\section*{Why does a long diode contact on a thin layer show twice its ideality factor?}

\subsection*{Question}

A PtSi stripe of width $W=100\ \mu\mathrm{m}$ and length $L=50\ \mu\mathrm{m}$ forms a Schottky contact to a thin n-type silicon layer on an insulator, at $T=300\ \mathrm{K}$. The stripe covers $0\le x\le L$. The layer has the same width, ends at $x=L$ and continues to an ohmic contact at negative $x$, so the whole current passes the edge $x=0$. A forward voltage $V$ across the interface drives the local current density
\begin{equation}
j(V)=j_s\left[e^{V/(nV_T)}-1\right],\qquad j_s=A^*T^2e^{-\phi_B/V_T},\qquad V_T=\frac{k_BT}{q},
\label{eq:diode}
\end{equation}
where $q$ is the elementary charge. The following parameters are assumed, so the results belong to this model of the contact:
\begin{itemize}
\item barrier height $\phi_B=0.85\ \mathrm{V}$,
\item Richardson constant $A^*=110\ \mathrm{A\,cm^{-2}\,K^{-2}}$,
\item local ideality factor $n=1.05$,
\item sheet resistance of the layer $R_s=1000\ \Omega$ per square.
\end{itemize}
Let $V_0$ be the interface voltage at the edge $x=0$ and $I$ the total current. The apparent ideality factor is defined by
\begin{equation}
n_{\mathrm{app}}=\frac{1}{V_T}\,\frac{dV_0}{d\ln I}.
\label{eq:nappdef}
\end{equation}
The transfer length that I get from the zero-bias contact resistivity is more than a thousand times $L$. How can the current crowd at all, and how does that turn $n$ into $2n$? These are the parts of the problem:
\begin{enumerate}
\item[(a)] Find $I(V_0)$ for a long contact with a general law $j(V)$.
\item[(b)] Apply it to the diode law and find $n_{\mathrm{app}}$.
\item[(c)] For the finite stripe, find the voltage at which crowding sets in, and find $I$ and $n_{\mathrm{app}}$ at $V_0=0.35$, $0.45$, $0.50$, $0.55$ and $0.60\ \mathrm{V}$.
\item[(d)] Where does the current enter at the highest of these voltages? What barrier height would one infer from the high-bias asymptote by assuming uniform current?
\item[(e)] What ideality factor appears at that bias if the voltage is read between the silicide and a point of the layer a distance $d=2\ \mu\mathrm{m}$ outside the edge?
\end{enumerate}

\subsection*{Answer}

The length over which the current enters depends on the bias. At large forward bias the current density at the edge grows as $e^{V_0/(nV_T)}$, while that length shrinks as $e^{-V_0/(2nV_T)}$. Once it is much shorter than the stripe, the current is proportional to the product of the two, which grows as $e^{V_0/(2nV_T)}$. The derivation follows.

\subsubsection*{Premises and signs}

I take a steady state at uniform temperature and an equipotential silicide. The layer is an ohmic sheet whose $R_s$ is independent of position and bias. There is no resistive drop across its thickness, nothing varies across its width, and the interface current at each point is fixed by the voltage at that point.

Let $\psi(x)$ be the potential of the layer, meaning the electrochemical potential of its electrons divided by $-q$, and let $\psi_m$ be that of the silicide. The interface voltage is $V(x)=\psi_m-\psi(x)$, positive for forward bias. Conventional current then passes from the silicide into the layer and runs towards the edge. I count the current $i(x)$ in the layer as positive in the $-x$ direction, so that $i(0)=I$ and $i(L)=0$.

\subsubsection*{(a) A general interface law}

Ohm's law in the sheet and charge conservation give
\begin{equation}
i=\frac{W}{R_s}\frac{d\psi}{dx}=-\frac{W}{R_s}\frac{dV}{dx},\qquad \frac{di}{dx}=-W\,j(V).
\label{eq:line}
\end{equation}
Eliminating $i$, with primes for derivatives in $x$, we get
\begin{equation}
V''=R_s\,j(V),\qquad V(0)=V_0,\qquad V'(L)=0.
\label{eq:ode}
\end{equation}
Let $j$ be any smooth, strictly increasing function with $j(0)=0$, and let $V_0>0$. Write $V_L=V(L)$. Followed backwards from $x=L$, where its slope is zero, the solution curves away from zero with the sign of $V_L$, and it stays zero if $V_L=0$. A positive $V_0$ therefore requires $V_L>0$, and $V$ falls monotonically from $V_0$ to $V_L$ along the contact.

Multiplying Eq.~\eqref{eq:ode} by $V'$ turns its left side into the derivative of $V'^2/2$. Integration between $x$ and $L$ gives
\begin{equation}
\tfrac12\,V'(x)^2=R_s\int_{V_L}^{V(x)}j(U)\,dU .
\label{eq:first}
\end{equation}
At $x=0$ we take the negative root for $V'$ and insert it in Eq.~\eqref{eq:line}:
\begin{equation}
I=W\sqrt{\frac{2}{R_s}\int_{V_L}^{V_0}j(U)\,dU}.
\label{eq:finite}
\end{equation}
Replacing the lower limit by zero bounds $I$ from above by a value that does not depend on $L$. The current density is at least $j(V_L)$ along the whole contact, so also $I\ge WL\,j(V_L)$. Together these bounds force $j(V_L)\to0$, and hence $V_L\to0$, as $L\to\infty$ at fixed $V_0$. The long contact thus carries
\begin{equation}
\boxed{\,I_\infty(V_0)=W\sqrt{\frac{2}{R_s}\int_0^{V_0}j(U)\,dU}\,}
\label{eq:long}
\end{equation}
The quantity under the root has the unit $\Omega^{-1}\cdot\mathrm{A\,cm^{-2}}\cdot\mathrm{V}=\mathrm{A^2\,cm^{-2}}$, so the root is a current per width.

For a linear interface, $j=V/\rho_c$ with contact resistivity $\rho_c$, Eq.~\eqref{eq:long} gives $I_\infty=WV_0/\sqrt{\rho_cR_s}$. The decaying solution of Eq.~\eqref{eq:ode} is then $V_0e^{-x/\lambda}$, with the transfer length $\lambda=\sqrt{\rho_c/R_s}$.

\subsubsection*{(b) The diode law}

Put $V_n=nV_T$ and $u=V/V_n$, with $u_0=V_0/V_n$ and $u_L=V_L/V_n$. The data give $V_T=25.852\ \mathrm{mV}$, $V_n=27.14\ \mathrm{mV}$ and
\begin{equation}
\begin{aligned}
j_s&=(110\ \mathrm{A\,cm^{-2}\,K^{-2}})\,(300\ \mathrm{K})^2\exp\left(-\frac{0.85\ \mathrm{V}}{0.025852\ \mathrm{V}}\right)\\
&=5.20 \times 10^{-8}\ \mathrm{A\,cm^{-2}}.
\end{aligned}
\end{equation}
The zero-bias resistivity is the inverse slope of Eq.~\eqref{eq:diode} at $V=0$, and it yields the transfer length that you found:
\begin{equation}
\rho_c=\frac{V_n}{j_s}=5.22 \times 10^{5}\ \Omega\,\mathrm{cm^2},\qquad
\lambda=\sqrt{\frac{V_n}{j_sR_s}}=22.8\ \mathrm{cm}.
\label{eq:lambda}
\end{equation}
The integral in Eq.~\eqref{eq:long} equals $j_sV_n(e^{u_0}-1-u_0)$, so
\begin{equation}
I_\infty=I_0\sqrt{e^{u_0}-1-u_0},\qquad I_0=W\sqrt{\frac{2V_nj_s}{R_s}}=16.8\ \mathrm{nA}.
\label{eq:longdiode}
\end{equation}
Its logarithmic derivative is $d\ln I_\infty/du_0=(e^{u_0}-1)/[2(e^{u_0}-1-u_0)]$, and the definition \eqref{eq:nappdef} becomes
\begin{equation}
n_{\mathrm{app}}=2n\left[1-\frac{u_0}{e^{u_0}-1}\right].
\label{eq:nlong}
\end{equation}
For $u_0\gg1$ the bracket tends to one, and
\begin{equation}
I_\infty\simeq I_0\exp\left(\frac{V_0}{2nV_T}\right),\qquad n_{\mathrm{app}}\to2n .
\label{eq:double}
\end{equation}
In this limit the current density at the edge is $j_0=j_se^{u_0}$, and Eq.~\eqref{eq:double} can be written as
\begin{equation}
I_\infty\simeq W\ell\,j_0,\qquad \ell=\sqrt{\frac{2V_n}{R_sj_0}}=\sqrt2\,\lambda\,e^{-u_0/2}.
\label{eq:ell}
\end{equation}
The differential resistivity of the interface at the edge is $dV/dj=V_n/j_0$. The crowding length $\ell$ is therefore $\sqrt2$ times the transfer length formed with the resistivity at the operating point. Under forward bias it is $\ell$ that has to be compared with $L$.

\subsubsection*{(c) The finite stripe}

I now add the premise $e^{u_L}\gg1$ and drop the $-1$ in Eq.~\eqref{eq:diode}. The dropped term is at most a fraction $e^{-u_L}$ of the retained one, and this fraction is evaluated below. Equation~\eqref{eq:ode} becomes $u''=e^u/\lambda^2$. Its solution with zero slope at $x=L$ is
\begin{equation}
u(x)=u_L-2\ln\cos\left[\theta\left(1-\frac{x}{L}\right)\right],\qquad e^{u_L}=\frac{2\lambda^2\theta^2}{L^2},
\label{eq:profile}
\end{equation}
with a parameter $0<\theta<\pi/2$. Indeed, two differentiations give $u''=2(\theta/L)^2/\cos^2[\theta(1-x/L)]$, which equals $e^u/\lambda^2$.

The condition $u(0)=u_0$ reads $e^{u_0}=2\lambda^2\theta^2/(L^2\cos^2\theta)$, or
\begin{equation}
\frac{\theta}{\cos\theta}=\frac{L}{\ell}.
\label{eq:theta}
\end{equation}
The left side rises monotonically from zero to infinity, so each bias has one root $\theta$. Equation~\eqref{eq:line} now gives the current in the layer,
\begin{equation}
i(x)=I_*\,\theta\tan\left[\theta\left(1-\frac{x}{L}\right)\right],
\label{eq:ix}
\end{equation}
with the current scale
\begin{equation}
I_*=\frac{2WV_n}{R_sL}=\frac{2\,(100\ \mu\mathrm{m})(27.14\ \mathrm{mV})}{(1000\ \Omega)(50\ \mu\mathrm{m})}=108.6\ \mu\mathrm{A}.
\end{equation}
Since $W\ell j_0=I_*L/\ell$ and $WLj_0=I_*(L/\ell)^2$, the total current has three equivalent forms:
\begin{equation}
I=I_*\,\theta\tan\theta=W\ell j_0\,\sin\theta=WLj_0\,\frac{\sin\theta\cos\theta}{\theta}.
\label{eq:current}
\end{equation}
For $\ell\gg L$ we have $\theta\to0$, and the last form gives the uniform current $WLj_0$. For $\ell\ll L$ we have $\theta\to\pi/2$, and the middle form gives the long-contact current \eqref{eq:ell}. The two asymptotes cross at $\ell=L$, where both equal $I_*$. I take this crossing as the onset of crowding, at the edge voltage
\begin{equation}
V_\times=2V_n\ln\frac{\sqrt2\,\lambda}{L}
=2\,(27.14\ \mathrm{mV})\ln\frac{\sqrt2\,(22.8\ \mathrm{cm})}{0.0050\ \mathrm{cm}}
=0.476\ \mathrm{V}.
\label{eq:cross}
\end{equation}

For the ideality factor we differentiate along the curve, using $\theta$ as the parameter. Equations~\eqref{eq:ell}, \eqref{eq:theta} and \eqref{eq:current} give
\begin{equation}
\frac{du_0}{d\theta}=2\left(\frac1\theta+\tan\theta\right),\qquad
\frac{d\ln I}{d\theta}=\frac1\theta+\tan\theta+\cot\theta .
\end{equation}
Their ratio is $n_{\mathrm{app}}/n$, so
\begin{equation}
n_{\mathrm{app}}=2n\,\frac{1+\theta\tan\theta}{1+\theta\tan\theta+\theta\cot\theta}.
\label{eq:nfinite}
\end{equation}
As $\theta$ runs from $0$ to $\pi/2$, the term $\theta\cot\theta$ falls from one to zero and $\theta\tan\theta$ rises from zero to infinity. Hence $n_{\mathrm{app}}$ rises monotonically from $n$ to $2n$.

At $V_0=0.60\ \mathrm{V}$ we have $u_0=22.10$, so $\ell=5.12\ \mu\mathrm{m}$ and $L/\ell=9.76$. The root of Eq.~\eqref{eq:theta} is $\theta=1.424$ in radians, and
\begin{equation}
I=(108.6\ \mu\mathrm{A})\times1.424\times6.780=1.05\ \mathrm{mA},\qquad n_{\mathrm{app}}=2.06.
\end{equation}
The same steps at all five voltages give:
\begin{center}
\begin{tabular}{cccccc}
\hline
$V_0$ (V) & $\ell$ ($\mu$m) & $\theta$ & $I$ ($\mu$A) & $I/(WLj_0)$ & $n_{\mathrm{app}}$\\
\hline
$0.35$ & $512$ & $0.0972$ & $1.03$ & $0.994$ & $1.06$\\
$0.45$ & $81.2$ & $0.531$ & $33.9$ & $0.822$ & $1.24$\\
$0.50$ & $32.3$ & $0.928$ & $134$ & $0.517$ & $1.60$\\
$0.55$ & $12.9$ & $1.24$ & $400$ & $0.244$ & $1.93$\\
$0.60$ & $5.12$ & $1.42$ & $1050$ & $0.101$ & $2.06$\\
\hline
\end{tabular}
\end{center}
The last column moves from near $n=1.05$ to near $2n=2.10$. The fraction $e^{-u_L}$ is largest in the first row, where it is $2.5 \times 10^{-6}$, so the added premise holds in every row.

\subsubsection*{(d) Current distribution and inferred barrier}

At $V_0=0.60\ \mathrm{V}$ the edge current density is $j_0=207\ \mathrm{A\,cm^{-2}}$. Spread uniformly over the stripe, it would give $10.3\ \mathrm{mA}$. The long-contact formula \eqref{eq:longdiode} gives $1.06\ \mathrm{mA}$, which exceeds the current of the finite stripe by $1.1\,\%$.

The far end is nevertheless forward biased. Equations~\eqref{eq:profile} and \eqref{eq:cross} give
\begin{equation}
V_L=V_\times+2V_n\ln\theta=0.496\ \mathrm{V},
\end{equation}
and since $\theta<\pi/2$, this voltage stays below $0.501\ \mathrm{V}$ however large $V_0$ becomes. The long-contact formula still applies because Eq.~\eqref{eq:finite} is equivalent to
\begin{equation}
I^2=I_\infty(V_0)^2-I_\infty(V_L)^2 .
\end{equation}
The condition for a long contact is thus that the second term be small beside the first. For the exponential law their ratio is $e^{u_L-u_0}=\cos^2\theta$, here $0.021$.

Half of the current enters between the edge and the point where $i(x)=I/2$. By Eq.~\eqref{eq:ix} this point is
\begin{equation}
x_{1/2}=L\left[1-\frac1\theta\arctan\left(\tfrac12\tan\theta\right)\right]=4.93\ \mu\mathrm{m},
\end{equation}
about a tenth of the stripe length. For the shape of the distribution, expand the cosine in Eq.~\eqref{eq:profile} with the addition theorem and use $\theta x/L=(x/\ell)\cos\theta$. At fixed $x/\ell$,
\begin{equation}
\frac{j(x)}{j_0}=\left[\cos\frac{\theta x}{L}+\tan\theta\,\sin\frac{\theta x}{L}\right]^{-2}
\;\longrightarrow\;\frac{1}{(1+x/\ell)^2}\qquad(\theta\to\pi/2).
\end{equation}
In the crowded limit the current density therefore decays as a power law, and half of the current enters within $\ell$ of the edge.

The high-bias asymptote \eqref{eq:double} extrapolates to $I_0$ at $V_0=0$. Assuming uniform current means setting $I_0=WLA^*T^2e^{-\phi_{\mathrm{app}}/V_T}$. Because $I_0/(WLj_s)=\sqrt2\,\lambda/L$, the inferred barrier is
\begin{equation}
\phi_{\mathrm{app}}=\phi_B-V_T\ln\frac{\sqrt2\,\lambda}{L}=\phi_B-\frac{V_\times}{2n}=0.623\ \mathrm{V}.
\end{equation}
It lies $0.227\ \mathrm{V}$ below the barrier put into the model, and it depends on the stripe length and the sheet resistance.

\subsubsection*{(e) Voltage read outside the edge}

The uncovered layer between the edge and the probe has the same $R_s$ and adds the resistance
\begin{equation}
R_a=\frac{R_sd}{W}=\frac{(1000\ \Omega)(2\ \mu\mathrm{m})}{100\ \mu\mathrm{m}}=20\ \Omega .
\end{equation}
The voltage read is $V_0+IR_a$. Using it in place of $V_0$ in Eq.~\eqref{eq:nappdef}, and inserting $I=I_*(L/\ell)\sin\theta$, gives
\begin{equation}
n_{\mathrm{read}}=n_{\mathrm{app}}+\frac{IR_a}{V_T}=n_{\mathrm{app}}+2n\,\frac{d}{\ell}\,\sin\theta .
\label{eq:nread}
\end{equation}
At $V_0=0.60\ \mathrm{V}$ the extra drop is $21.0\ \mathrm{mV}$, and $n_{\mathrm{read}}=2.06+0.81=2.87$.

A fixed resistor thus adds a term that grows in proportion to the current, whereas crowding raises the ideality factor no further than $2n$. At low current the two have the same form. For small $\theta$, Eqs.~\eqref{eq:current} and \eqref{eq:nfinite} give $I\simeq I_*\theta^2$ and $n_{\mathrm{app}}\simeq n(1+2\theta^2/3)$, so
\begin{equation}
n_{\mathrm{app}}\simeq n+\frac{IR_{\mathrm{eff}}}{V_T},\qquad R_{\mathrm{eff}}=\frac{R_sL}{3W}=167\ \Omega\qquad(I\ll I_*).
\end{equation}
Keeping this resistor up to $I=1.05\ \mathrm{mA}$ would predict an ideality factor of $7.81$, in place of the $2.06$ of the distributed contact.

Under the stated premises, the doubled ideality factor appears against the edge voltage when $u_0\gg1$ and $\ell\ll L$. By Eq.~\eqref{eq:nread}, it appears against the voltage read outside the edge when, in addition, $d\ll\ell$.

Would a probe at $d=2\ \mu\mathrm{m}$ reveal the doubling in this stripe? The plot shows $n_{\mathrm{app}}$ and $n_{\mathrm{read}}$ against the edge voltage $V_0$ for $L=50\ \mu\mathrm{m}$, $R_s=1000\ \Omega$ per square and $n=1.05$. As crowding sets in around $V_\times=0.476\ \mathrm{V}$, both rise from $n$, but only $n_{\mathrm{app}}$ levels off towards $2n$, while $n_{\mathrm{read}}$ passes through that value without a plateau and reaches $2.87$ at $V_0=0.60\ \mathrm{V}$.

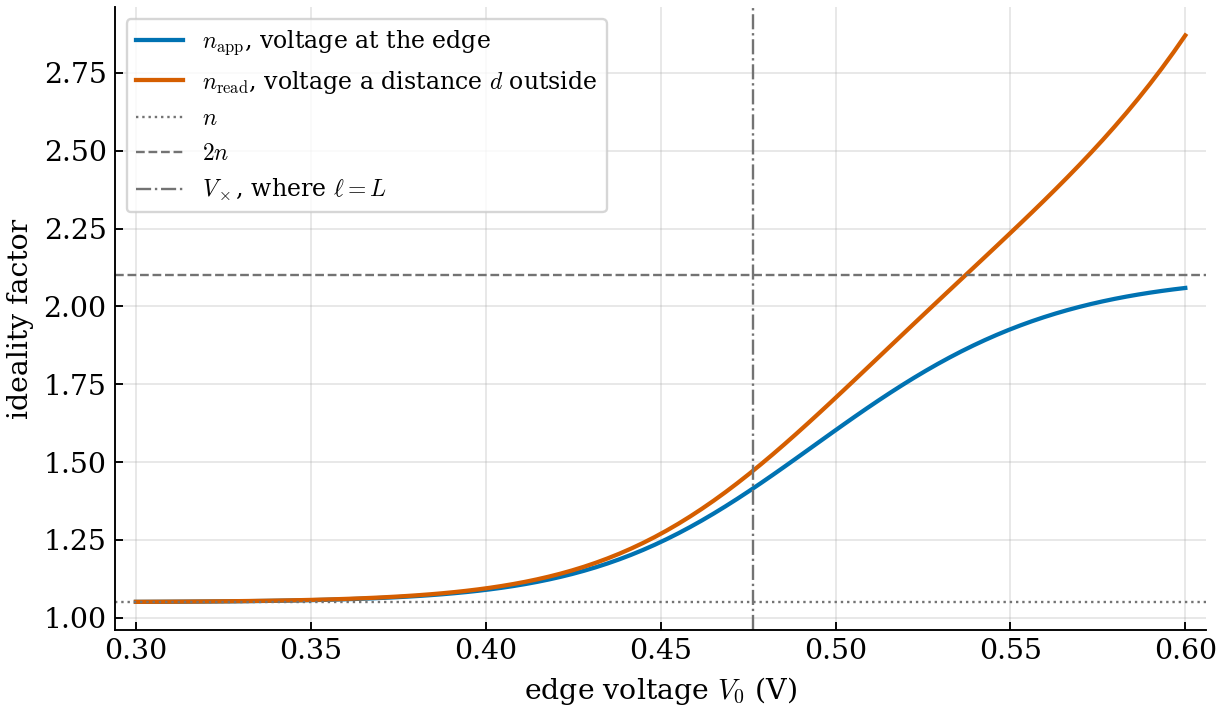

